# How a nitride recipe compromise responds to changed specifications

## Question

A PECVD silicon nitride recipe has two adjustable settings and two losses, one for film stress error and one for refractive-index error. The recipe runs at the equal-weight compromise between them. How do the settings and the errors respond if

1. the stress tolerance is halved,
2. the index target is raised by 0.01 at both measured sites, or
3. the edge stress is counted three times instead of once?

Each change is made alone, starting from the same baseline. Each answer begins with a prediction of sign and size, followed by the calculation.

## Model and conventions

The vector $x=(x_1,x_2)^T$ holds the coded silane flow and the coded low-frequency share of the plasma power. Coded means measured from a reference recipe in units of a fixed step, so $x$ has no dimension. An error is the film value minus its target, and tensile stress is positive.

Film stress and index are measured at the wafer centre and edge. Both depend linearly on $x$, with the following assumed sensitivities per coded unit.

| Quantity | per unit $x_1$ | per unit $x_2$ |
|---|---:|---:|
| Centre stress (MPa) | 50 | −100 |
| Edge stress (MPa) | 100 | −50 |
| Centre index | 0.02 | 0.01 |
| Edge index | 0.02 | −0.01 |

Both stress errors vanish at the assumed setting $a$ = (1, 1). Both index errors vanish at the assumed setting $c$ = (−1, 0). The tolerances are $\sigma$ = 50 MPa for stress and $\tau$ = 0.01 for index. All results below belong to this model process.

Divide the stress rows of the table by $\sigma$ to get the matrix $U$, and the index rows by $\tau$ to get $V$. The losses are the sums of squared errors in tolerance units:

$$f(x)=(x-a)^TA(x-a),\qquad g(x)=(x-c)^TC(x-c),$$

with $A=U^TU$ and $C=V^TV$. Since $U$ and $V$ are invertible, $A$ and $C$ are positive definite. Their entries are

- $A_{11}$ = 5, $A_{22}$ = 5, $A_{12}$ = −4;
- $C_{11}$ = 8, $C_{22}$ = 2, $C_{12}=0$.

## The Pareto curve

A setting is Pareto optimal if no other setting makes one loss lower without making the other higher. For a weight $0\le t\le1$, let

$$F(x)=t f(x)+(1-t)g(x),\qquad M=tA+(1-t)C.$$

$M$ is positive definite, so $F$ has one minimiser. Setting its gradient to zero gives $tA(x-a)+(1-t)C(x-c)=0$, hence

$$x(t)=M^{-1}\left[tAa+(1-t)Cc\right].$$

These points form the whole Pareto set, for two reasons.

- **Every $x(t)$ is Pareto optimal.** If $f(y)\le f(x(t))$ and $g(y)\le g(x(t))$, then $F(y)\le F(x(t))$. The minimiser is unique, so $y=x(t)$.
- **Every Pareto point is some $x(t)$.** Suppose no weighted mean of $\nabla f$ and $\nabla g$ vanishes at $x$. Let $m$ be the point nearest the origin on the segment joining the two gradients. Then $m\cdot\nabla f$ and $m\cdot\nabla g$ are both at least $|m|^2>0$. A small step along $-m$ lowers both losses, so $x$ is not Pareto optimal.

The curve runs from $c$ at $t=0$ to $a$ at $t=1$. If $A=\lambda C$ with $\lambda>0$, the matrices cancel and

$$x(t)=c+\frac{t\lambda}{t\lambda+1-t}(a-c),$$

which is the straight segment from $c$ to $a$.

## Baseline

At $t=1/2$ the compromise is $x$ = (-0.600, -0.200). Its second component lies below the second components of both $a$ and $c$, so this curve is not the straight segment. The losses are $f$ = 4.64 and $g$ = 1.36.

## Change 1: the stress tolerance is halved

**Reasoning.** Halving $\sigma$ replaces $f$ by $4f$, with $f$ still measured in the old tolerance. The minimiser of $4tf+(1-t)g$ is the old curve's point at weight

$$\tilde t=\frac{4t}{4t+1-t}.$$

As $t$ runs from 0 to 1, so does $\tilde t$. The curve therefore stays where it is, and the recipe slides along it from $t=1/2$ to $\tilde t=4/5$.

The sign and the price follow from comparing two minimisers. The old setting $x$ minimises $f+g$, and the new setting $x'$ minimises $4f+g$:

$$f(x)+g(x)\le f(x')+g(x'),\qquad 4f(x')+g(x')\le4f(x)+g(x).$$

Adding them gives $f(x')\le f(x)$. Rearranging each one gives

$$f(x)-f(x')\;\le\; g(x')-g(x)\;\le\;4\,[f(x)-f(x')].$$

So the stress loss in old units falls, the index loss rises, and each unit of stress loss gained costs between 1 and 4 units of index loss.

**Calculation.** The Pareto formula at $\tilde t=4/5$ gives $x'$ = (-0.067, 0.133). The stress loss in old units falls to 2.05 and the index loss rises to 7.00. The price is 2.18 units of index loss per unit of stress loss, inside the predicted interval.

In the halved tolerance the stress loss reads 8.20, which is higher than the baseline reading. The errors have shrunk overall, but by less than the tolerance has.

## Change 2: the index target is raised

**Reasoning.** Raising the target by $\Delta$ = 0.01 lowers both index errors by $\Delta$ at a fixed setting. This is equivalent to moving $c$ to $c+\delta$, where $\delta$ raises the index by $\Delta$ at both sites. The two sites respond equally to $x_1$ and oppositely to $x_2$, so $\delta_2=0$ and $\delta_1$ = 0.500.

The Pareto formula is linear in $c$:

$$x'-x=(1-t)M^{-1}C\delta.$$

With $C_{12}=0$, its components are

$$x_1'-x_1=\frac{(1-t)C_{11}\delta_1}{M_{11}-M_{12}^2/M_{22}},\qquad x_2'-x_2=-\frac{M_{12}}{M_{22}}(x_1'-x_1).$$

Since $M_{12}=tA_{12}<0$, both settings rise, although the index optimum moves in $x_1$ alone. More silane flow raises the stress at both sites, and a larger low-frequency share offsets that rise.

The size of the $x_1$ shift can be bracketed:

- The denominator is at most $M_{11}$, so the shift is at least $(1-t)C_{11}\delta_1/M_{11}$ = 0.308.
- Positive definiteness gives $t^2A_{12}^2<t^2A_{11}A_{22}<tA_{11}M_{22}$. The denominator therefore exceeds $(1-t)C_{11}$, and the shift is less than $\delta_1$.

The weighted loss $F$ can be bracketed too. With the settings left alone, the new target already lowers $F$ by 0.600, and readjusting can only lower it further. In the other direction, $F$ is jointly convex in $x$ and $c$, so its minimum over $x$ is convex in $c$ and lies above its tangent. At the minimiser $\partial F/\partial x=0$, so the tangent slope is $\partial F/\partial c=-2(1-t)C(x-c)$. The drop is thus at most $2(1-t)\delta^TC(x-c)$ = 1.60.

**Calculation.** The shift is (0.373, 0.213), which leads to $x'$ = (-0.227, 0.013). The weighted loss drops by 1.35. Both values lie within their brackets. The individual losses fall as well, to $f$ = 2.71 and $g$ = 0.598.

## Change 3: the edge stress is counted three times

**Reasoning.** Let $u^T$ be the edge row of $U$ and $e=u^T(x-a)$ the edge stress error in tolerances. Two extra counts replace $A$ by $A+\kappa uu^T$ with $\kappa=2$. Both stress errors still vanish at $a$, so the ends of the Pareto curve stay fixed.

Subtracting the old stationarity condition from the new one gives

$$M(x'-x)+t\kappa\,u\,e'=0,\qquad e'=u^T(x'-a).$$

Multiply by $u^TM^{-1}$ and write $q=u^TM^{-1}u$. Then $e'-e=-t\kappa q\,e'$, so

$$e'=\frac{e}{1+t\kappa q},\qquad x'-x=-\frac{t\kappa e}{1+t\kappa q}M^{-1}u.$$

The edge error keeps its sign and shrinks. Its size has a floor: $M-tuu^T$ is positive definite, because $A-uu^T$ is the positive semidefinite centre contribution and $(1-t)C$ is positive definite. Applying it to the vector $M^{-1}u$ gives $q-tq^2>0$, hence $tq<1$. More than $1/(1+\kappa)=1/3$ of the error therefore remains.

The baseline edge error is -100.0 MPa, so the new one lies between that value and -33.3 MPa. To raise the edge stress, $x_1$ must rise or $x_2$ must fall, or both.

**Calculation.** Here $q$ = 0.667, and the edge error becomes -60.0 MPa. The settings shift by (0.320, -0.160). The low-frequency share thus moves away from its value at the stress optimum, even though stress now counts for more. The centre stress error grows from 40.0 to 72.0 MPa.

The new point is off the old curve. There, $A(x'-a)$ = (−0.960, −1.68) and $C(x'-c)$ = (5.76, −0.720) with the old matrix $A$. These vectors are not parallel, so no weight $t$ makes the old gradient vanish.

Counting the edge stress three times takes the recipe off the old Pareto curve, as the plane of the two settings shows for fixed sensitivities and fixed optima $a$ and $c$. The new curve has the same ends but runs below the old one between them. The recipe for the halved stress tolerance, marked for comparison, stays on the old curve; all marked recipes have $t=1/2$.

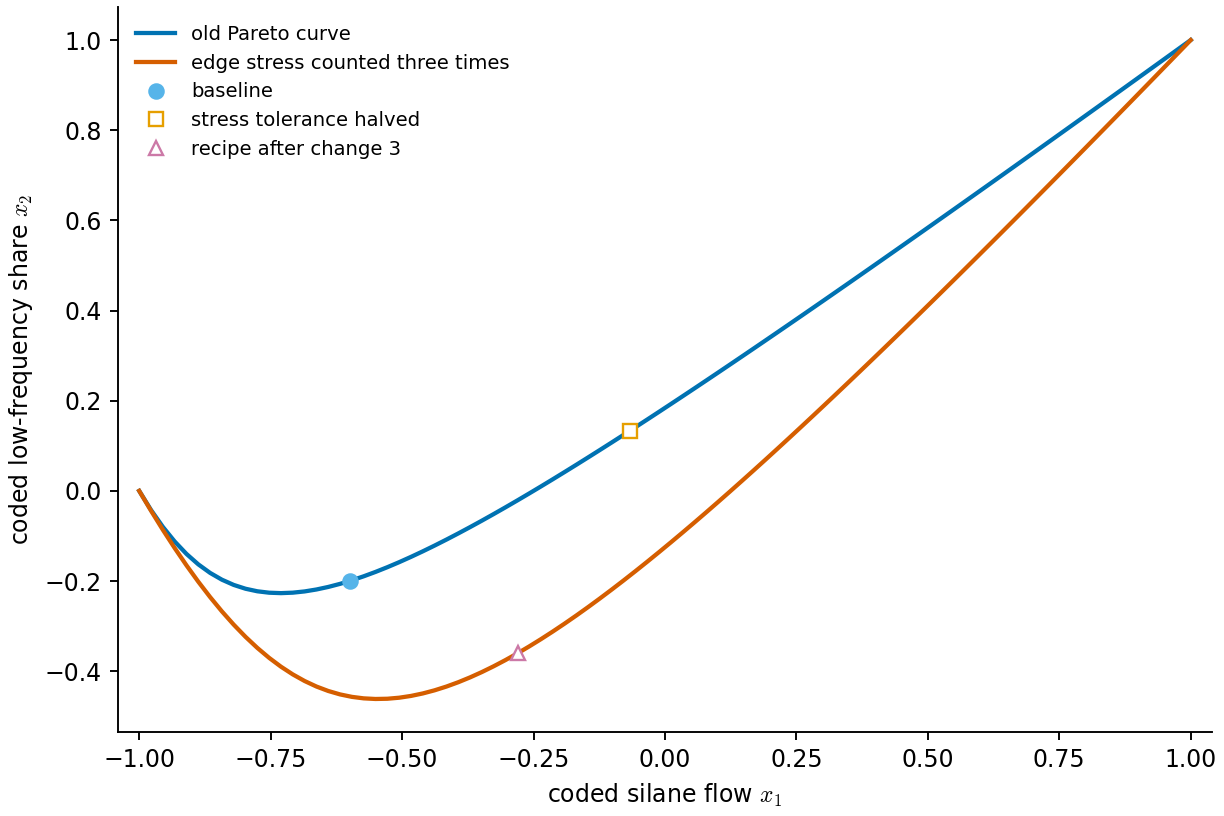

## Answers side by side

Index errors in the third row refer to the raised target.

| Case | $x_1$ | $x_2$ | Centre stress error (MPa) | Edge stress error (MPa) | Centre index error | Edge index error |
|---|---:|---:|---:|---:|---:|---:|
| Baseline | -0.600 | -0.200 | 40.0 | -100.0 | 0.0060 | 0.0100 |
| Stress tolerance halved | -0.067 | 0.133 | 33.3 | -63.3 | 0.0200 | 0.0173 |
| Index target raised | -0.227 | 0.013 | 37.3 | -73.3 | 0.0056 | 0.0053 |
| Edge stress counted three times | -0.280 | -0.360 | 72.0 | -60.0 | 0.0108 | 0.0180 |

The three changes act on the Pareto curve in different ways. A new tolerance moves the recipe along a fixed curve. A new index target moves the curve's end at $c$. A new site weighting changes the path between two fixed ends.